# Dressed nuclear mass tensor and its sum rule

## Premises and statement

$N$ electrons of mass $m$ move among nuclei of bare masses $M_I$. The index $a=(I,\alpha)$ labels nucleus and Cartesian direction. Write $M_a=M_I$, $\mathsf M=\mathrm{diag}(M_a)$, $\partial_a=\partial/\partial R_a$, $p_a=-i\hbar\partial_a$ and $v_a=p_a/M_a$. With electron momenta $\boldsymbol\pi_i$,

$$H=T+H_e(R),\qquad T=\sum_a\frac{p_a^2}{2M_a},\qquad H_e=\sum_i\frac{\boldsymbol\pi_i^2}{2m}+V(r,R).$$

$V$ is real, local, spin-free and unchanged by a common translation of all particles. Brackets integrate over the electrons, and $H_e|k\rangle=E_k|k\rangle$; sums over $k$ include any continuum. For a fixed spin state, the ground state $|0\rangle$ is bound, nondegenerate, smooth in $R$ and separated by a gap. Choose it real and normalised, so $\langle0|\partial_a0\rangle=0$.

**Counting.** Scale all nuclear masses as $m/\epsilon^2$ at fixed $H_e$, keeping the nuclear kinetic energy $O(1)$. Then $p_a=O(1/\epsilon)$ and $v_a=O(\epsilon)$ on nuclear wavefunctions, while $\partial_a=O(1)$ on electronic states. Order $m/M$ means order $\epsilon^2$.

Define

$$G=\sum_{k\ne0}\frac{|k\rangle\langle k|}{E_k-E_0},\qquad W=\sum_a\frac{\hbar^2\langle\partial_a0|\partial_a0\rangle}{2M_a},$$

$$A_{ab}(R)=2\hbar^2\langle\partial_a0|G|\partial_b0\rangle=2\hbar^2\sum_{k\ne0}\frac{\langle\partial_a0|k\rangle\langle k|\partial_b0\rangle}{E_k-E_0}.\tag{1}$$

**Result.** Through order $\epsilon^2$ the nuclei move under

$$H_n=\frac12\sum_{ab}p_a\left[(\mathsf M+A)^{-1}\right]_{ab}p_b+E_0+W,\tag{2}$$

and at each $R$

$$\sum_{I,J}A_{I\alpha,J\beta}=Nm\,\delta_{\alpha\beta}.\tag{3}$$

The sum runs over all ordered pairs, including $I=J$. A rigid translation therefore carries the total mass $\sum_IM_I+Nm$.

**Positivity.** $G$ and $|0\rangle$ are real, so $A$ is real and symmetric. For a real vector $\xi$,

$$\xi^TA\xi=2\hbar^2\sum_{k\ne0}\frac{\left|\sum_a\xi_a\langle k|\partial_a0\rangle\right|^2}{E_k-E_0}\ge0.$$

Thus $A$ is positive semidefinite and $\mathsf M+A$ is invertible.

**Expanded form.** Since $(\mathsf M+A)^{-1}=\mathsf M^{-1}-\mathsf M^{-1}A\mathsf M^{-1}+O(\epsilon^6)$, equation (2) agrees up to $O(\epsilon^4)$ with

$$H_n=T+E_0+W-\frac12\sum_{ab}v_aA_{ab}v_b.\tag{4}$$

**Translation.** The real, nondegenerate ground state is unchanged when electrons and nuclei shift together. With $\boldsymbol\Pi=\sum_i\boldsymbol\pi_i$,

$$\sum_I|\partial_{I\alpha}0\rangle=-\frac{i}{\hbar}\Pi_\alpha|0\rangle.\tag{5}$$

Each route derives (4), and then (3) from (5). Both use the abbreviation $\mathbf D=\sum_i\mathbf r_i$.

## Route 1: exact factorisation

**Coupled equations.** Write $\Psi=\chi(R,t)\,\Phi(r;R,t)$ with $\langle\Phi|\Phi\rangle=1$, so $|\chi|^2$ is the nuclear density. Fix the phase by $\langle0|\Phi\rangle>0$. Where $\chi\ne0$, define complex functions $u_a$ and $\lambda$ by

$$v_a\chi=u_a\chi,\qquad i\hbar\,\partial_t\chi=(T+\lambda)\chi.\tag{6}$$

The product rule gives $T(\chi\Phi)=(T\chi)\Phi+\chi\sum_au_ap_a\Phi+\chi T\Phi$. Insert this in $i\hbar\partial_t\Psi=H\Psi$ and divide by $\chi$:

$$\Big(H_e+\sum_au_ap_a+T-i\hbar\,\partial_t\Big)\Phi=\lambda\Phi.\tag{7}$$

Put $\Phi=c|0\rangle+|\eta\rangle$ with $\langle0|\eta\rangle=0$ and $c=\sqrt{1-\langle\eta|\eta\rangle}$. Assume that $u_a$, $\eta$ and their $R$-derivatives are $O(\epsilon)$, and that their time derivatives are $O(\epsilon^2)$. Then $c=1+O(\epsilon^2)$, and derivatives of $c$ enter (7) at $O(\epsilon^3)$.

**Projection on the ground state.** Differentiating $\langle0|\eta\rangle=0$ gives $\langle0|p_a\eta\rangle=i\hbar\langle\partial_a0|\eta\rangle$. Differentiating $\langle0|\partial_a0\rangle=0$ gives $\langle0|T0\rangle=W$. Hence

$$\lambda=E_0+W+i\hbar\sum_au_a\langle\partial_a0|\eta\rangle+O(\epsilon^3).\tag{8}$$

**Projection on the excited states.** By (8), $\lambda=E_0+O(\epsilon^2)$. The terms $T\Phi$ and $\partial_t\Phi$ are $O(\epsilon^2)$. At first order (7) reads

$$(H_e-E_0)|\eta\rangle=i\hbar\sum_bu_b|\partial_b0\rangle,\qquad\text{so}\qquad|\eta\rangle=i\hbar\sum_bu_b\,G|\partial_b0\rangle.\tag{9}$$

Substitute in (8) and use (1):

$$\lambda=E_0+W-\frac12\sum_{ab}u_aA_{ab}u_b+O(\epsilon^3).$$

**Linear form.** For each pair $a,b$,

$$v_a(A_{ab}v_b\chi)=u_aA_{ab}u_b\,\chi-\frac{i\hbar}{M_a}\,\chi\,\partial_a(A_{ab}u_b).$$

The last term is $O(\epsilon^3)\chi$. So (6) becomes $i\hbar\partial_t\chi=H_n\chi$ with $H_n$ given by (4).

**Current.** By (9), the vector potential of the factorisation is, to first order,

$$\mathcal A_a=\langle\Phi|p_a\Phi\rangle=2\hbar\,\mathrm{Im}\langle\eta|\partial_a0\rangle=-\sum_bA_{ab}\,\mathrm{Re}\,u_b.$$

The nuclear current is $|\chi|^2(\mathrm{Re}\,u_a+\mathcal A_a/M_a)$. For $\chi=|\chi|e^{i\theta}$ the flow velocity is therefore $(\mathsf M^{-1}-\mathsf M^{-1}A\mathsf M^{-1})\hbar\nabla\theta$, which contains the same inverse mass.

**Sum rule from oscillator strengths.** A local $V$ commutes with $\mathbf D$, so $\Pi_\alpha=(im/\hbar)[H_e,D_\alpha]$. Equation (5) becomes

$$\sum_I\langle k|\partial_{I\alpha}0\rangle=\frac{m}{\hbar^2}(E_k-E_0)\langle k|D_\alpha|0\rangle.$$

Insert this in (1):

$$\sum_{I,J}A_{I\alpha,J\beta}=\frac{2m^2}{\hbar^2}\sum_k(E_k-E_0)\langle0|D_\alpha|k\rangle\langle k|D_\beta|0\rangle.$$

The sum over $k$ is real and symmetric in $\alpha,\beta$. Completeness and $[D_\alpha,\Pi_\beta]=i\hbar N\delta_{\alpha\beta}$ turn it into

$$\frac12\langle0|[D_\alpha,[H_e,D_\beta]]|0\rangle=\frac{N\hbar^2}{2m}\delta_{\alpha\beta},$$

the Thomas–Reiche–Kuhn rule. Multiplication by $2m^2/\hbar^2$ gives (3).

## Route 2: unitary decoupling and a Galilean boost

**Blocks.** Let $P=|0\rangle\langle0|$ and $Q=1-P$. Split

$$H=H_d+H_o,\qquad H_d=PHP+QHQ,\qquad H_o=B+B^\dagger,\qquad B=QHP.$$

$H_e$ commutes with $P$, so $B=QTP$. On a state $\psi(R)|0\rangle$ the product rule gives

$$PHP\,\psi|0\rangle=|0\rangle\,(T+E_0+W)\psi,$$

$$B\,\psi|0\rangle=-i\hbar\sum_b|\partial_b0\rangle\,v_b\psi+O(\epsilon^2).\tag{10}$$

The coupling $H_o$ is thus $O(\epsilon)$.

**Generator.** Take the anti-Hermitian, block-off-diagonal operator

$$S=GB-B^\dagger G=O(\epsilon).$$

From $(H_e-E_0)G=Q$ and $BH_e=BE_0$,

$$[H_e,GB]=B+G[E_0,B].$$

The commutator of $v_a$ with a function of $R$ is $O(\epsilon^2)$, so $[E_0,B]=O(\epsilon^2)$. The commutator of $T$ with a function of $R$ is $O(\epsilon)$, so $[T,S]=O(\epsilon^2)$. Also $[H_o,S]=O(\epsilon^2)$. With $H_d=H_e+T-H_o$ these give

$$[S,H_d]=-H_o+C,\qquad C=O(\epsilon^2).$$

$C$ is block-off-diagonal, because $S$ and $H_o$ are and $H_d$ is block-diagonal.

**Rotation.** Expand in nested commutators:

$$e^SHe^{-S}=H_d+H_o+[S,H_d]+[S,H_o]+\tfrac12[S,[S,H_d]]+O(\epsilon^3)$$

$$=H_d+\tfrac12[S,H_o]+C+O(\epsilon^3).$$

A second rotation, built from $QCP$ as $S$ was from $B$, removes $C$. Its generator is $O(\epsilon^2)$ and it leaves the diagonal blocks unchanged through $\epsilon^2$. The blocks are now decoupled to that order. The $P$ block gains

$$\tfrac12P[S,H_o]P=-B^\dagger GB.$$

By (10), this acts on $\psi$ as

$$-\hbar^2\sum_{ab}v_a\langle\partial_a0|G|\partial_b0\rangle v_b=-\frac12\sum_{ab}v_aA_{ab}v_b$$

up to $O(\epsilon^3)$. Adding $PHP$ gives (4).

**Sum rule from a boost.** For a constant velocity $\mathbf w$ let $U=\exp(im\,\mathbf w\cdot\mathbf D/\hbar)$. It commutes with $V$, and $U\boldsymbol\pi_iU^\dagger=\boldsymbol\pi_i-m\mathbf w$. Therefore

$$H_e-\mathbf w\cdot\boldsymbol\Pi=U\left(H_e-\tfrac12Nmw^2\right)U^\dagger.$$

The lowest eigenvalue of the left side is $E_0-\tfrac12Nmw^2$ for every $\mathbf w$.

Compute the same eigenvalue by Rayleigh–Schrödinger theory in $-\mathbf w\cdot\boldsymbol\Pi$. The first order vanishes for a real bound state. By (5) and (1), the second order is

$$-\langle0|(\mathbf w\cdot\boldsymbol\Pi)\,G\,(\mathbf w\cdot\boldsymbol\Pi)|0\rangle=-\frac12\sum_{\alpha\beta}w_\alpha w_\beta\sum_{I,J}A_{I\alpha,J\beta}.$$

The two symmetric quadratic forms agree for every $\mathbf w$, which is (3).

## What each route assumes

**Both routes**

- A real, smooth, nondegenerate electronic state with a gap. This makes $G$ bounded and $\langle0|\partial_a0\rangle$ zero.
- That this state is the lowest. This gives $A\ge0$.
- Nuclear kinetic energy $O(1)$ as $\epsilon\to0$. Equation (2) is obtained order by order in $\epsilon$.
- For (3): a local, translation-invariant $V$, with every nucleus included in the sum. No expansion in $\epsilon$ enters (3).

**Route 1**

- $\chi$ has no zero in the region considered, and $u_a$ varies slowly in $R$ and $t$, as assumed after (7).
- $\Phi$ stays within $O(\epsilon)$ of $|0\rangle$ and varies on the nuclear time scale.
- For (3): the electronic states are complete and $D_\alpha|0\rangle$ is normalisable.

**Route 2**

- The operator counting $v_a=O(\epsilon)$ holds on the states considered. Nothing is divided by $\psi$, so nodes are allowed.
- The rotated state starts in the $P$ block; $\psi$ is its amplitude there.
- For (3): the lowest eigenvalue of $H_e-\mathbf w\cdot\boldsymbol\Pi$ follows perturbation theory through second order.

## O–H–O proton transfer model

Model a proton hop between two oxygen sites of a gate oxide by a free, collinear unit. The oxygens sit at $X_1,X_3$ and the proton at $X_2$. Put $\bar X=(X_1+X_3)/2$ and $q=X_2-\bar X$. Two spin-paired electrons occupy a harmonic well that moves against the proton:

$$V=E_0(q)-\hbar\Omega+\tfrac12m\Omega^2\sum_{i=1}^2(x_i-x_c)^2,\qquad x_c=\bar X+f(q),$$

$$f(q)=-d\tanh(q/q_0),\qquad E_0(q)=V_b\,(q^2/q_0^2-1)^2.$$

The assumed model parameters are $q_0$ = 0.3 Å, $d$ = 0.6 Å, $V_b$ = 0.3 eV and $\hbar\Omega$ = 10 eV. The oxygen mass is 16 amu and $M_2$ is the proton mass.

The centre of the pair is an oscillator of mass $2m$. Differentiating its ground state with respect to $x_c$ gives its first excited state, with squared amplitude $m\Omega/\hbar$. Equation (1) yields

$$A_{IJ}=2m\,g_Ig_J,\qquad g_I=\frac{\partial x_c}{\partial X_I},\qquad g=\Big(\frac{1-f'}2,\;f',\;\frac{1-f'}2\Big)^T.$$

Since $\sum_Ig_I=1$, the nine entries sum to $2m$, as (3) requires.

| $q/q_0$ | $A_{22}/m$ | $A_{12}/m=A_{23}/m$ | $A_{11}/m=A_{13}/m=A_{33}/m$ | $\sum_{IJ}A_{IJ}/m$ |
|---|---|---|---|---|
| 0 | 8.000 | -6.000 | 4.500 | 2.000 |
| 1 | 1.411 | -1.545 | 1.693 | 2.000 |
| 2 | 0.040 | -0.161 | 0.651 | 2.000 |

At the barrier, $q=0$, the proton's added mass exceeds the mass of both electrons. Negative off-diagonal entries restore the sum.

The proton position $q/q_0$ runs through both wells in the figure, which shows the entries of $A/m$ at fixed $q_0$ = 0.3 Å and $d$ = 0.6 Å. Every entry is largest in magnitude at the barrier, where the electron pair moves fastest against the proton; beyond the wells $A_{22}$ and $A_{12}$ tend to zero and the oxygens alone carry the electrons' mass. The sum of all nine entries stays at $2m$ for every $q$, as (3) requires.

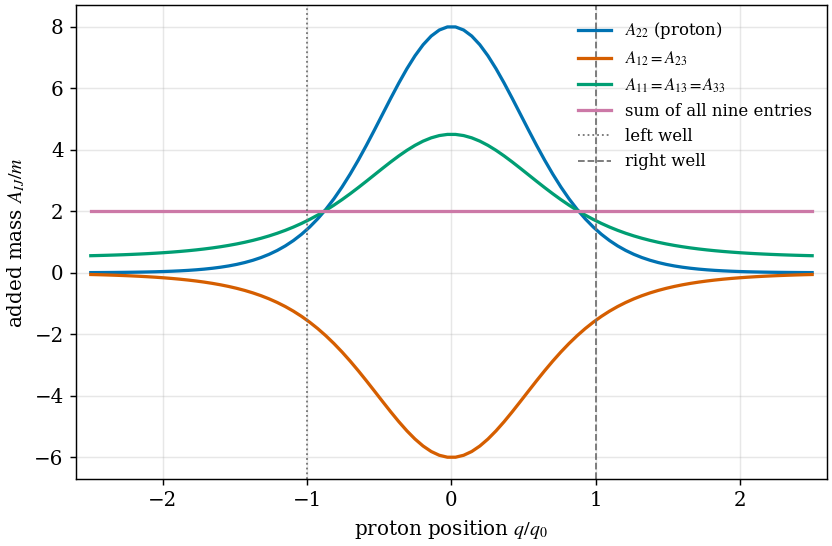

**Comparison with the unseparated motion.** Expand $f$ to first and $E_0$ to second order about $q_0$, with curvature $K=8V_b/q_0^2$. Then $W$ is constant and $H$ is quadratic, so its vibrational quanta follow from the classical normal modes.

At frequency $\omega$ the electron pair is displaced by $g^T\delta X/(1-\omega^2/\Omega^2)$. Eliminate this displacement from the nuclear equations of motion. With $n=(-\tfrac12,1,-\tfrac12)^T$,

$$K\,nn^T\delta X=\omega^2\Big[\mathsf M+\frac{A}{1-\omega^2/\Omega^2}\Big]\delta X,$$

so the proton mode obeys

$$\omega^2=K\,n^T\Big[\mathsf M+\frac{A}{1-\omega^2/\Omega^2}\Big]^{-1}n.$$

Since $\omega^2/\Omega^2=O(\epsilon^2)$, the bracket equals $\mathsf M+A$ up to relative order $\epsilon^4$, in agreement with (2).

Bare masses give $\hbar\omega$ = 337.9 meV. The dressed mass $\mathsf M+A$ lowers this by 0.144 meV. The full bracket lowers it by a further 1.6 × 10⁻⁴ meV.